# A flux potential for charged dopants

**Conventions.** Position is $x$, and $J>0$ means dopant flow towards $+x$. The elementary charge is $q>0$, the field is $E=-d\psi/dx$, and $\psi=0$ where $n=p=n_i$. Temperature $T$, intrinsic carrier density $n_i$ and intrinsic dopant diffusivity $D_i$ are uniform. Dopants are dilute, fully ionized and of one kind, with concentration $C$. Electrons and holes are in equilibrium and obey Boltzmann statistics:

$$n=n_i e^{q\psi/kT},\qquad p=n_i e^{-q\psi/kT},\qquad np=n_i^2 .$$

## Problem 1: The field term

*An acceptor ion carries charge $-q$ and has diffusivity $D$. Write its flux in terms of $C$ and $p$ alone.*

**Lecturer:** Start from the electrochemical potential of the ion, $\mu=\mu_0+kT\ln C-q\psi$, with $\mu_0$ uniform. The flux is $J=-(DC/kT)\,d\mu/dx$, so

$$J=-D\left(\frac{dC}{dx}-\frac{qC}{kT}\frac{d\psi}{dx}\right).$$

**Student:** That still contains $\psi$. Don't I need Poisson's equation to remove it?

**Lecturer:** The holes remove it. Taking the logarithm of $p=n_ie^{-q\psi/kT}$ and differentiating gives

$$\frac{q}{kT}\frac{d\psi}{dx}=-\frac{d\ln p}{dx},\qquad E=\frac{kT}{q}\frac{d\ln p}{dx}.$$

Substitution yields

$$J=-D\left(\frac{dC}{dx}+C\,\frac{d\ln p}{dx}\right)=-\frac{D}{p}\frac{d(Cp)}{dx}.$$

**Student:** Why a plus sign? Couldn't the field hold the acceptors back?

**Lecturer:** Let $p$ fall towards $+x$. Then $E<0$, and the force on an ion of charge $-q$ is $-qE>0$. It pushes the acceptors towards $+x$, down the hole gradient.

## Problem 2: One variable instead of two

*Use quasineutrality, $p-n=C$, to express the flux through $p$ alone. Find the factor by which the field multiplies $-D\,dC/dx$.*

**Lecturer:** With $n=n_i^2/p$, neutrality reads $C=p-n_i^2/p$. Multiply by $p$:

$$Cp=p^2-n_i^2,\qquad \frac{d(Cp)}{dx}=2p\frac{dp}{dx}.$$

The result of Problem 1 becomes

$$J=-2D\frac{dp}{dx}.$$

**Student:** A factor of 2 at every doping level? In lightly doped material the field should drop out, and I should get $-D\,dC/dx$.

**Lecturer:** You do, because the gradient is that of $p$, not of $C$. The positive root of the neutrality condition is

$$p=\frac{C+\sqrt{C^2+4n_i^2}}{2}.$$

Its derivative turns the flux into

$$J=-hD\frac{dC}{dx},\qquad h=2\frac{dp}{dC}=1+\frac{C}{\sqrt{C^2+4n_i^2}}.$$

For $C/n_i\to0$ this gives $h\to1$; for $C/n_i\to\infty$ it gives $h\to2$. The fixed 2 in front of $dp/dx$ covers both limits.

## Problem 3: The flux potential

*Let $D=D_i(p/n_i)^r$ with constant $r\neq-1$. Find a function $\Phi(p)$ with $J=-d\Phi/dx$. Then treat a donor with $D=D_i(n/n_i)^r$.*

**Lecturer:** Insert the diffusivity into $J=-2D\,dp/dx$:

$$J=-\frac{2D_i}{n_i^r}\,p^r\frac{dp}{dx}
=-\frac{2D_i}{(r+1)n_i^r}\frac{d\left(p^{r+1}\right)}{dx}.$$

Choosing $\Phi=0$ at $p=n_i$ gives

$$\Phi=\frac{2D_in_i}{r+1}\left[\left(\frac{p}{n_i}\right)^{r+1}-1\right].$$

**Student:** The denominator $r+1$ grows with $r$. Does a stronger Fermi-level effect then weaken the flux?

**Lecturer:** No. Differentiating $p^{r+1}$ returns the factor $r+1$, which cancels the denominator. At fixed $p>n_i$ and fixed $dp/dx$, the magnitude of the flux grows with $r$ as $(p/n_i)^r$.

**Student:** And if $r=-1$?

**Lecturer:** Then the integral of $1/p$ is a logarithm, and $\Phi=2D_in_i\ln(p/n_i)$.

**Student:** For a donor both the ion charge and the majority carrier change. How do I know the signs still work out?

**Lecturer:** The ion charge is now $+q$, so the field term inside the bracket is $+(qC/kT)\,d\psi/dx$. From $n=n_ie^{q\psi/kT}$ this equals $C\,d\ln n/dx$. Neutrality is $C=n-n_i^2/n$. Every later step repeats with $n$ in place of $p$:

$$J=-\frac{2D_i}{(r+1)n_i^r}\frac{d\left(n^{r+1}\right)}{dx}.$$

## Problem 4: Boron in a silicon slab

*A slab of thickness $L=$ 1 µm at 1273 K models boron-doped silicon. Boron is taken as a single, fully ionized acceptor with an assumed exponent $r=1$. The model has an assumed intrinsic carrier density $n_i=$ 10¹⁹ cm$^{-3}$ and an assumed intrinsic diffusivity $D_i=$ 10⁻¹⁴ cm$^2$/s. A source holds $C=C_0=$ 5 × 10¹⁹ cm$^{-3}$ at $x=0$, and a sink holds $C=0$ at $x=L$. Find (a) the steady flux and the concentration at mid-depth, (b) the field's share of the flux, and (c) whether the charge needed to make the field upsets neutrality.*

### (a) Flux and profile

**Student:** $D$ varies through the slab. Which average should I use?

**Lecturer:** You need none. For $r=1$,

$$\Phi=\frac{D_i}{n_i}\left(p^2-n_i^2\right)=\frac{D_i}{n_i}Cp .$$

In steady state, conservation of boron makes $J$ uniform, so $\Phi$ falls linearly with $x$. At the sink $C=0$, hence $p=n_i$ and $\Phi=0$. Therefore

$$J=\frac{\Phi(0)}{L}=\frac{D_iC_0}{L}\,\frac{p_0}{n_i},\qquad
p_0=\frac{C_0+\sqrt{C_0^2+4n_i^2}}{2}.$$

The hole density at the source is $p_0=$ 5.19 × 10¹⁹ cm$^{-3}$. The flux is $J=$ 2.60 × 10¹⁰ cm$^{-2}$ s$^{-1}$, which is 5.19 times the value $D_iC_0/L$ obtained with constant diffusivity $D_i$ and no field.

**Student:** Does the boron concentration fall linearly too?

**Lecturer:** It is $p^2$ that falls linearly:

$$p^2(x)=p_0^2-\left(p_0^2-n_i^2\right)\frac{x}{L}.$$

At mid-depth $p_m=\sqrt{(p_0^2+n_i^2)/2}$, and $C_m=p_m-n_i^2/p_m$ equals 3.47 × 10¹⁹ cm$^{-3}$. This exceeds $C_0/2$, the value on a straight line.

The plot below shows $p$ and $C$ across the slab for $C_0=$ 5 × 10¹⁹ cm$^{-3}$ and $n_i=$ 10¹⁹ cm$^{-3}$, with a straight line for comparison. Between source and sink the boron profile lies above the line, and it steepens towards the sink. There $C$ vanishes while $p$ falls only to $n_i$.

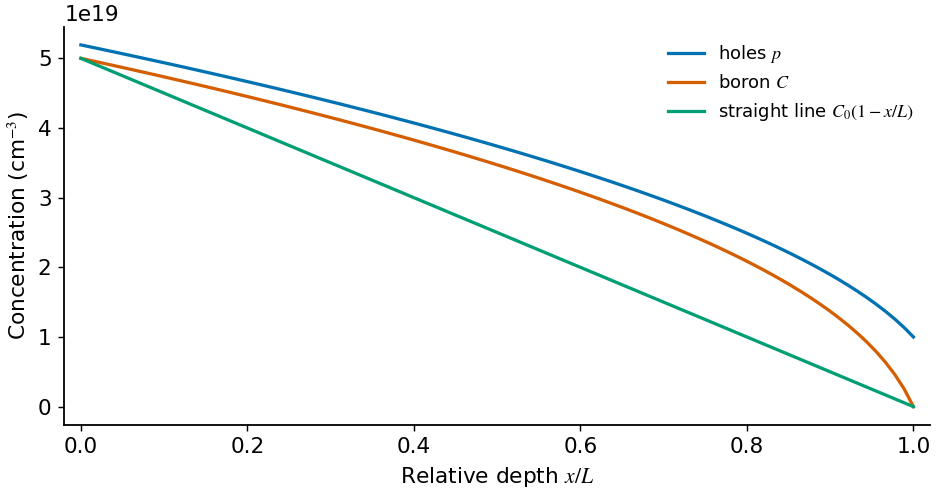

### (b) The field's share

**Student:** How much of that flux comes from the field, and how much from the concentration gradient?

**Lecturer:** Average the gradient term over the slab. Since $dC=(1+n_i^2/p^2)\,dp$,

$$J_{\text{grad}}=\frac{1}{L}\int_0^{C_0}D\,dC
=\frac{D_i}{n_iL}\int_{n_i}^{p_0}\left(p+\frac{n_i^2}{p}\right)dp .$$

The integral gives

$$J_{\text{grad}}=\frac{D_i}{n_iL}\left[\frac{p_0^2-n_i^2}{2}+n_i^2\ln\frac{p_0}{n_i}\right].$$

Subtracting this from $J$ leaves the averaged field term:

$$J_{\text{field}}=\frac{D_i}{n_iL}\left[\frac{p_0^2-n_i^2}{2}-n_i^2\ln\frac{p_0}{n_i}\right].$$

The gradient supplies 1.46 × 10¹⁰ cm$^{-2}$ s$^{-1}$ and the field 1.13 × 10¹⁰ cm$^{-2}$ s$^{-1}$. The field's share is 43.7 percent. The logarithm is positive for $p_0>n_i$, so this share stays below one half.

### (c) The charge behind the field

**Student:** Here is my real objection. You set the net charge to zero, yet a varying field requires charge. Isn't that a contradiction?

**Lecturer:** Quasineutrality sets the charge to zero in the carrier balance, not in Poisson's equation. Estimate the charge from the profile we found. The field is

$$E=\frac{kT}{2q}\frac{d\ln p^2}{dx}=-\frac{kT}{2qL}\,\frac{p_0^2-n_i^2}{p^2}.$$

With permittivity $\varepsilon$, Poisson's equation $\rho=\varepsilon\,dE/dx$ gives

$$\frac{|\rho|}{q}=\frac{\varepsilon kT}{2q^2L^2}\left(\frac{p_0^2-n_i^2}{p^2}\right)^2 .$$

**Student:** And what should I compare it with? At the sink $C$ vanishes, so a ratio to $C$ diverges.

**Lecturer:** Compare it with what enters $J$, namely $p$. At fixed $C$, the balance $p-n-C=\rho/q$ with $n=n_i^2/p$ gives, to first order in $\rho$,

$$\frac{\delta p}{p}=\frac{\rho}{q(p+n)}.$$

Within the slab $|\rho|$ is largest at the sink, where $p=n_i$. The sum $p+n$ has its smallest value, $2n_i$, at the same place. The sink therefore gives the largest relative shift.

Take the compiled static dielectric constant of silicon, 11.7 at 300 K (Ioffe Institute), and assume that it holds at the slab temperature. The charge density at the sink is then $|\rho|/q=$ 2.39 × 10¹⁶ cm$^{-3}$, and the relative shift of $p$ there is 0.12 percent. To this order, the shift is below one percent throughout the model slab.

**Student:** So the field can carry part of the flux while its charge barely changes $p$.

**Lecturer:** Yes, and for this slab the flux law reduces to

$$J=-\frac{D_i}{n_i}\frac{d(p^2)}{dx}.$$

It contains both the Fermi-level effect on $D$ and the field term. Its premises are the flux $J=-(DC/kT)\,d\mu/dx$ with the dilute form of $\mu$ and uniform $\mu_0$, equilibrium Boltzmann carriers, quasineutrality, a single fully ionized acceptor, the diffusivity $D=D_ip/n_i$, and uniform $T$, $n_i$ and $D_i$.